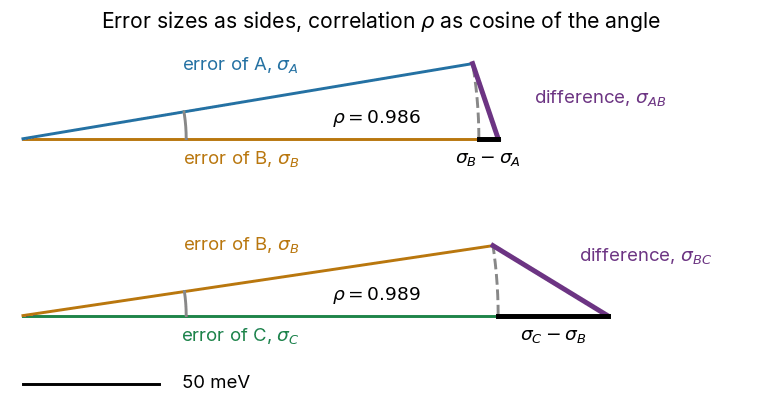

Look first at the two purple sides. The lower one is clearly longer. Now look at the printed correlations: the lower triangle has the higher one. So the errors that are better correlated cancel less well. How can that be?

A, B and C are three model precursors, solids that we want to rank by vapour pressure at 400 K. They are lattices of spherical molecules, not real compounds, and I have assumed how wrong the calculation may be. Each long side is the standard deviation of the error in one sublimation free energy. An absolute pressure feels a long side; a ratio of two pressures feels only the purple one. The triangle is exact, because the variance of a difference,

$$\sigma_{BC}^2=\sigma_B^2+\sigma_C^2-2\rho\,\sigma_B\sigma_C,$$

is the law of cosines, with $\rho$ as the cosine.

Now make the correlation perfect. In your mind, swing the upper long side down along the dashed arc until the angle closes. Purple lands on black. In the top triangle almost nothing is left: about 29 meV shrinks to 7. In the bottom one, 49 meV shrinks only to 40. Most of that error was never in the angle. It is a difference in length, and correlation is blind to length. If C's error were always exactly 1.23 times B's, $\rho$ would be 1 and the black piece would still be there.

Where does the black piece come from? The main assumed error is a shared percentage error in the dispersion attraction, with a standard deviation of 8%. The same percentage costs more energy in a crystal with more attraction. C has about 0.5 eV more of it per molecule than B, and 8% of 0.5 eV is 40 meV. That is your black bar. A smaller error, independent for each compound, opens the angle.

Does this matter for the ranking? Use the scale bar at the bottom left. The true free-energy gap between A and B happens to be as long as that bar, 50 meV, and the upper purple side is well short of it. With Gaussian errors, the order comes out right 96% of the time. The gap between B and C is shorter than the bar, 42 meV, while the lower purple side is about as long as the bar. There the order is right only 80% of the time.

So when someone tells you that a method's errors are 99% correlated between two compounds, ask a second question: are they also the same size?